Dear colleague,

Deep in a sticky cylindrical hole the flux onto the wall falls as the inverse cube of the depth. For a semi-infinite hole of diameter $d$ and a constant sticking probability $s$, with $0<s<1$,
\begin{equation}\label{result}
\frac{J(z)}{J_0}\sim\frac{d^3}{8\,s\,z^3}\qquad(z\to\infty),
\end{equation}
where $\sim$ means that the ratio of the two sides tends to one. Here $J(z)$ counts the molecules that strike unit wall area in unit time at depth $z$, first and repeated arrivals together, and $J_0$ is the flux entering through unit area of the mouth. I derive this for you twice, by bounding the flux in real space and by solving for its Laplace transform.

\section*{The model}

The flow is steady, and the molecules fly in straight lines without meeting each other. They enter uniformly over the mouth with the cosine distribution of an isotropic reservoir. At each hit a molecule either sticks or, with probability $q=1-s$, leaves the same point with a fresh cosine distribution. I measure lengths in diameters, $x=z/d$, and write $u(x)=J/J_0$.

A cosine source of flux $E$ has the intensity $E/\pi$ per unit solid angle and projected area, and intensity is constant along a line of flight. The flux arriving at a wall point is therefore the cosine-weighted average of $E$ over the far ends of its lines of sight. Describe such a line by its angle $\psi$ to the cross-sectional plane and by the angle $\varphi$ between its projection on that plane and the wall normal, both between $-\pi/2$ and $\pi/2$. The cosine to the normal is $\cos\psi\cos\varphi$, the element of solid angle is $\cos\psi\,\mathrm{d}\psi\,\mathrm{d}\varphi$, and the projected chord has length $\cos\varphi$. With $t=\tan\psi$, the weight of the line and the axial offset $\xi$ of its far end are
\begin{equation}\label{flight}
\mathrm{d}P=\frac{\cos\varphi\,\mathrm{d}\varphi\,\mathrm{d}t}{\pi(1+t^2)^2},\qquad \xi=t\cos\varphi .
\end{equation}

Let $K(\xi)$ be the probability density of the offset; it is even, non-negative and of unit integral. A line that leaves through the mouth carries the intensity $J_0/\pi$, as it would if the tube continued to $x<0$ with a wall emitting $J_0$. The real wall emits $qJ$, so
\begin{equation}\label{balance}
u(x)=F(x)+q\int_0^\infty K(x-y)\,u(y)\,\mathrm{d}y,\qquad F(x)=\int_x^\infty K(\xi)\,\mathrm{d}\xi ,
\end{equation}
where $F$ is the flux that comes directly from the mouth. The right side is a contraction on bounded functions, with constant $q$. Hence there is one bounded solution, and iteration from any bounded start converges to it. Functions with values between 0 and 1 are mapped to such functions, so $0\le u\le1$. The two routes part here.

\section*{First route: bounds in real space}

Eliminating $t$ from \eqref{flight} in favour of $\xi$ gives
\begin{equation}\label{kernel}
K(\xi)=\frac{2}{\pi}\int_0^{\pi/2}\frac{\cos^4\varphi\,\mathrm{d}\varphi}{(\cos^2\varphi+\xi^2)^2}
=1-\frac{|\xi|\,(2\xi^2+3)}{2(1+\xi^2)^{3/2}} .
\end{equation}
For the closed form, put $D=\cos^2\varphi+\xi^2$, write the integrand as $1-2\xi^2/D+\xi^4/D^2$, and use $\int_0^{\pi/2}\mathrm{d}\varphi/D=\pi/(2|\xi|\sqrt{1+\xi^2})$ together with its derivative with respect to $\xi^2$. The integral form shows that $K$ decreases with $|\xi|$. One more integration gives
\begin{equation}\label{direct}
F(x)=\frac{x^2+1/2}{\sqrt{1+x^2}}-x,\qquad \int_0^\infty F\,\mathrm{d}x=\frac14 ,
\end{equation}
and expansion in $1/x$ gives
\begin{equation}\label{tails}
F(x)\sim\frac{1}{8x^3},\qquad K(x)\sim\frac{3}{8x^4}.
\end{equation}

I first bound the total wall flux, $M=\int_0^\infty u\,\mathrm{d}x$. Iteration of \eqref{balance} from zero produces an increasing sequence whose integrals obey $M_{n+1}\le 1/4+qM_n$. Monotone convergence then gives $M\le1/(4s)$.

For the upper bound on the tail, let $U(x)$ be the supremum of $u$ over depths not smaller than $x$. Choose $\delta>0$ small enough that $\rho=q/(1-\delta)^3$ lies between 0 and 1, and split the integral in \eqref{balance} at $y=(1-\delta)x$. In the shallow part the kernel is at most $K(\delta x)$, and the integral of $u$ is at most $M$. In the deep part $u$ is at most $U((1-\delta)x)$, and the integral of the kernel is at most one. The resulting bound decreases with $x$, so it bounds the supremum as well:
\begin{equation}\label{split}
U(x)\le F(x)+qM\,K(\delta x)+q\,U\bigl((1-\delta)x\bigr).
\end{equation}
Multiply by $x^3$ and put $f(x)=x^3U(x)$:
\begin{equation}\label{recursion}
f(x)\le g(x)+\rho\,f\bigl((1-\delta)x\bigr),\qquad g(x)=x^3\bigl[F(x)+qM\,K(\delta x)\bigr].
\end{equation}
By \eqref{tails}, $g$ is bounded and tends to $1/8$. On any interval $0\le x\le X$ the supremum of $f$ is finite, and \eqref{recursion} limits it to $\sup g/(1-\rho)$. This limit does not depend on $X$, so $f$ is bounded on the whole half-line. Taking upper limits in \eqref{recursion} now gives $\limsup f\le1/[8(1-\rho)]$. As $\delta\to0$, $1-\rho$ tends to $s$, and therefore
\begin{equation}\label{upper}
\limsup_{x\to\infty}x^3u(x)\le\frac{1}{8s}.
\end{equation}

For the lower bound, let $m=\liminf x^3u(x)$, which is finite by \eqref{upper}. Write \eqref{balance} as
\begin{equation}\label{shifted}
x^3u(x)=x^3F(x)+q\int_{-x}^\infty K(\xi)\,x^3u(x+\xi)\,\mathrm{d}\xi .
\end{equation}
At each fixed $\xi$ the lower limit of $x^3u(x+\xi)$ is $m$. The integrand is non-negative, so Fatou's lemma gives $m\ge1/8+qm$, that is, $m\ge1/(8s)$. This meets \eqref{upper} and proves \eqref{result}.

The result says that $su\sim F$: deep in the hole, molecules stick at the rate at which line-of-sight flights deliver them from the mouth. Each delivered molecule makes on average $1+q+q^2+\dots=1/s$ hits, and direct arrivals are the fraction $s$ of the wall flux there.

Long flights that start on the upper wall are a weaker source. The ratio $K(x-y)/K(x)$ tends to one at fixed $y$ and stays bounded for $y<x/2$, so dominated convergence gives
\begin{equation}\label{secondary}
q\int_0^{x/2}K(x-y)\,u(y)\,\mathrm{d}y\sim qM\,K(x)\sim\frac{3qM}{x}\,F(x).
\end{equation}

\section*{Second route: Wiener--Hopf factorisation}

This route starts from the Fourier transform of the offset, taken directly from \eqref{flight}. For $\kappa\ge0$ the residue theorem gives $\int_{-\infty}^{\infty}e^{i\kappa t}(1+t^2)^{-2}\,\mathrm{d}t=(\pi/2)(1+\kappa)e^{-\kappa}$, so
\begin{equation}\label{fourier}
\hat K(k)=\int e^{-ik\xi}\,\mathrm{d}P=\int_0^{\pi/2}\cos\varphi\,\bigl(1+|k|\cos\varphi\bigr)\,e^{-|k|\cos\varphi}\,\mathrm{d}\varphi .
\end{equation}
This function lies between 0 and 1 and falls as $k^{-2}$ at large $k$. For small $k$, use $(1+\kappa)e^{-\kappa}=1-\kappa^2/2+\kappa^3/3+O(\kappa^4)$ and the integrals $2/3$ and $3\pi/16$ of $\cos^3\varphi$ and $\cos^4\varphi$:
\begin{equation}\label{smallk}
\hat K(k)=1-\frac{k^2}{3}+\frac{\pi}{16}|k|^3+O(k^4).
\end{equation}

Define $w=1-qu$ for $x\ge0$ and $w=0$ for $x<0$. With a star for convolution over the whole line, \eqref{balance} reads $u=1-K*w$, or
\begin{equation}\label{wh}
w-q\,K*w=s\qquad(x\ge0).
\end{equation}
The iteration that replaces $w$ by $s+qK*w$ on $x\ge0$, started from zero, keeps $w$ non-negative and non-decreasing. Its limit has the same properties, so $u$ is non-increasing. At infinity \eqref{wh} gives $w(\infty)=1$. Thus $\mathrm{d}w$ is a probability measure on $x\ge0$, including a jump at the origin, and its transform is
\begin{equation}\label{G}
G(p)=\int e^{-px}\,\mathrm{d}w=1-q\,p\,\tilde u(p),\qquad \tilde u(p)=\int_0^\infty e^{-px}u(x)\,\mathrm{d}x .
\end{equation}
The function $G$ is bounded and analytic for $\operatorname{Re}p>0$, and $G(0)=1$.

The left side of \eqref{wh} is constant for $x\ge0$, so its differential is a finite measure on $x\le0$. The transform $N(p)$ of that measure is bounded and analytic for $\operatorname{Re}p<0$. On the imaginary axis, up to which both transforms are continuous, the convolution theorem gives $G(ik)\,[1-q\hat K(k)]=N(ik)$. To separate the two half-planes, define
\begin{equation}\label{Lambda}
L(k)=\ln\frac{1-q\hat K(k)}{s},\qquad \Lambda(p)=\frac{p}{\pi}\int_0^\infty\frac{L(k)\,\mathrm{d}k}{k^2+p^2}.
\end{equation}
The function $L$ is even, has a bounded continuous derivative, vanishes at $k=0$ and approaches $\ln(1/s)$ as $k^{-2}$. Since $2p/(k^2+p^2)=1/(p+ik)+1/(p-ik)$, $\Lambda$ is a Cauchy integral, bounded and analytic for $\operatorname{Re}p>0$. The Plemelj formula gives its boundary values as $\Lambda(ik)+\Lambda(-ik)=L(k)$, with $\Lambda(0)=0$. On the imaginary axis, therefore,
\begin{equation}\label{separated}
G(p)\,e^{\Lambda(p)}=\frac{1}{s}\,N(p)\,e^{-\Lambda(-p)} .
\end{equation}
The left side is bounded and analytic in the right half-plane, and the right side is so in the left half-plane. Together they form a bounded entire function, which is constant by Liouville's theorem and equals one at $p=0$. Hence
\begin{equation}\label{solution}
\tilde u(p)=\frac{1-e^{-\Lambda(p)}}{q\,p}.
\end{equation}

To reach large depths I expand this at small $p$. From \eqref{smallk}, for $k>0$,
\begin{equation}\label{ab}
L(k)=ak^2-bk^3+O(k^4),\qquad a=\frac{q}{3s},\qquad b=\frac{\pi q}{16s}.
\end{equation}
The identity $1/(k^2+p^2)=1/k^2-p^2/[k^2(k^2+p^2)]$ turns \eqref{Lambda} into
\begin{equation}\label{mu}
\Lambda(p)=\mu p-\frac{p^3}{\pi}\int_0^\infty\frac{L(k)/k^2}{k^2+p^2}\,\mathrm{d}k,\qquad
\mu=\frac1\pi\int_0^\infty\frac{L(k)}{k^2}\,\mathrm{d}k .
\end{equation}
Divide $L/k^2$ into the constant $a$, the term $-bk$ cut off at $k=1$, and a bounded remainder that is $O(k^2)$ near zero. In the first integral of \eqref{mu} the constant contributes $\pi a/(2p)$, and the linear term contributes $b\ln p-(b/2)\ln(1+p^2)$. In the sector $|\arg p|\le\pi/4$ we have $|k^2+p^2|\ge k^2$, so the contribution of the remainder tends to a constant by dominated convergence. In that sector, with constants $c_1$ and $c_2$,
\begin{equation}\label{Lsmall}
\Lambda(p)=\mu p-\frac a2\,p^2-\frac b\pi\,p^3\ln p+c_1p^3+o(p^3).
\end{equation}
Inserting this in \eqref{solution} and using $b/(\pi q)=1/(16s)$ gives
\begin{equation}\label{usmall}
\tilde u(p)=\frac{\mu}{q}-\frac{a+\mu^2}{2q}\,p-\frac{p^2\ln p}{16s}+c_2p^2+o(p^2).
\end{equation}

Three differentiations remove the polynomial and turn $p^2\ln p$ into $2/p$. The last term is analytic in the sector, so Cauchy's estimate on a circle of radius $p/2$ about a real $p$ makes its third derivative $o(1/p)$. Consequently
\begin{equation}\label{third}
\int_0^\infty x^3u(x)\,e^{-px}\,\mathrm{d}x=-\tilde u'''(p)\sim\frac{1}{8sp}\qquad(p\to0^+).
\end{equation}
Because $x^3u$ is non-negative, Karamata's Tauberian theorem applies and gives $\int_0^Xx^3u\,\mathrm{d}x\sim X/(8s)$.

It remains to pass from this average to the value at a point. For fixed $\eta>0$, the integral of $x^3u$ from $X$ to $(1+\eta)X$ is asymptotic to $\eta X/(8s)$. As $u$ is non-increasing, that integral lies between $u((1+\eta)X)$ and $u(X)$, each multiplied by $X^4[(1+\eta)^4-1]/4$. It follows that
\begin{equation}\label{squeeze}
\frac{4\eta}{(1+\eta)^4-1}\le\liminf_{x\to\infty}8sx^3u\le\limsup_{x\to\infty}8sx^3u\le\frac{4\eta(1+\eta)^3}{(1+\eta)^4-1}.
\end{equation}
Both outer members tend to one as $\eta\to0$, which proves \eqref{result} a second time.

\section*{What each route assumes}

Both routes rest on the premises of \eqref{balance}: steady collisionless flight, a straight semi-infinite circular cylinder, isotropic gas at the mouth, cosine re-emission from the point of impact, and a sticking probability that does not change with coverage. Both take the limit of large depth at fixed $s>0$. For $s=0$ the constant $u=1$ solves \eqref{balance}, and it has no decaying tail.

The first route needs a non-negative kernel of unit integral that decreases with distance and falls faster than $x^{-3}$. It also needs a bounded, decreasing source with an inverse-cube tail, but it makes no use of the relation between $F$ and $K$. Any such source with $x^3F\to A$ therefore gives $x^3u\to A/s$. The argument also allows $s$ to vary with depth, provided that it stays above a positive constant and tends to a limit $s_\infty$. The bounds on $M$ and $f$ then hold with the largest value of $q$, and the two limiting inequalities hold with $1-s_\infty$, so \eqref{result} follows with $s_\infty$ in place of $s$.

The second route needs the same $s$ at every depth, so that \eqref{wh} is a convolution equation. It needs the mouth to act as a continuation of the tube, which removes the source and makes $u$ monotonic, and it needs an even kernel for the form of $\Lambda$. It uses neither \eqref{kernel} nor \eqref{direct}: the coefficient of the tail comes from the $|k|^3$ term in \eqref{smallk}. Its stronger premises yield the whole transform, and with it two further results. As $p\to\infty$, $\Lambda$ tends to $\tfrac12\ln(1/s)$ and $G$ tends to $1-qu(0)$, while $p\to0$ in \eqref{usmall} gives the total flux:
\begin{equation}\label{extras}
u(0)=\frac{1}{1+\sqrt s},\qquad M=\frac{\mu}{q}.
\end{equation}

\section*{Numbers for your pore}

I represent your metal halide by an assumed constant sticking probability $s=0.05$, and your anodic alumina pore by a straight cylinder of aspect ratio $\ell=200$. The numbers belong to this model. For the semi-infinite hole, \eqref{extras} gives $u(0)=0.817$ and, by quadrature of \eqref{mu}, $M=1.93$.

The diffusion approximation to \eqref{balance} drops $F$, extends the integral over the whole line and expands $u(y)$ to second order about $x$. The second moment of $K$ is $2/3$ by \eqref{smallk}, so the approximation reads $(q/3)u''=su$. Its decaying solution has the length
\begin{equation}\label{decay}
\lambda=\sqrt{\frac{1-s}{3s}},
\end{equation}
here 2.52 diameters. I define the crossover depth $x_c$ as the larger root of
\begin{equation}\label{crossover}
u(0)\,e^{-x_c/\lambda}=\frac{1}{8s\,x_c^3}.
\end{equation}
This gives $x_c=19.7$, so the power law overtakes the exponential at 7.8 decay lengths. At $x=50$ the law \eqref{result} gives a wall flux of 20.0 parts per million of $J_0$, where the exponential gives 0.0019 parts per million. At that depth the ratio $3qM/x$ of \eqref{secondary}, which compares the long flights from the upper wall with those from the mouth, is 11\%.

The plot below shows the inverse-cube law, the exponential of the diffusion approximation and the direct flux $F$ against depth, for $s=0.05$. Beyond the crossover at $x_c=19.7$ the exponential drops quickly below the power law, and further down it falls even below $F$, which is a lower bound on the true wall flux. At large depth the power law runs parallel to $F$, higher by the factor $1/s=20$ that counts the repeated hits.

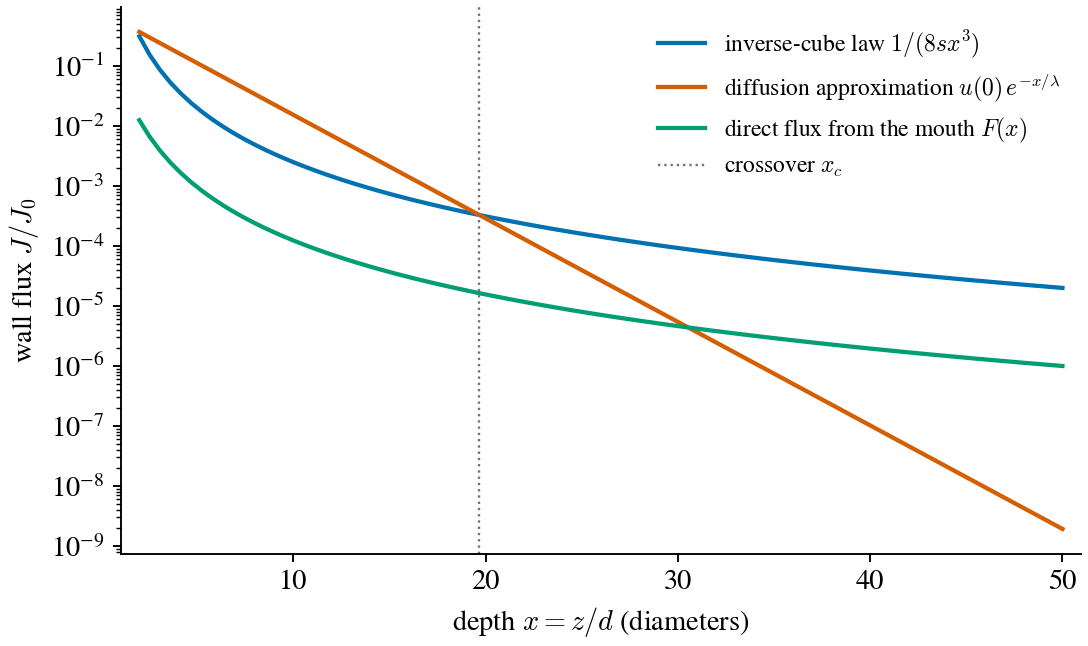

Your pore ends at $x=\ell$. Suppose that its end sends back an intensity between zero and $J_0/\pi$ in every direction, as the continuation of the semi-infinite hole does. The lines of sight from depth $x$ that cross the end plane have the total weight $F(\ell-x)$. The difference between the flux $u_\ell$ in the finite pore and $u$ therefore obeys \eqref{balance}, restricted to $0<y<\ell$, with a source of magnitude at most $F(\ell-x)$. Iterating, and comparing term by term with \eqref{balance} written for the distance from the end, gives
\begin{equation}\label{finite}
|u_\ell(x)-u(x)|\le u(\ell-x).
\end{equation}
With \eqref{result} used at both depths, the relative size of this bound is $[x/(\ell-x)]^3$, which is 3.7\% at $x=50$.

The floor of a closed pore has a source of its own. Its centre sees the mouth within a cone whose half-angle has the tangent $1/(2\ell)$, and the cosine weight of a cone is the squared sine of its half-angle. Direct flights thus bring it the flux $J_0/(1+4\ell^2)$. In your pore this is 6.25 parts per million of $J_0$, or 20 times the wall flux that \eqref{result} gives at the same depth.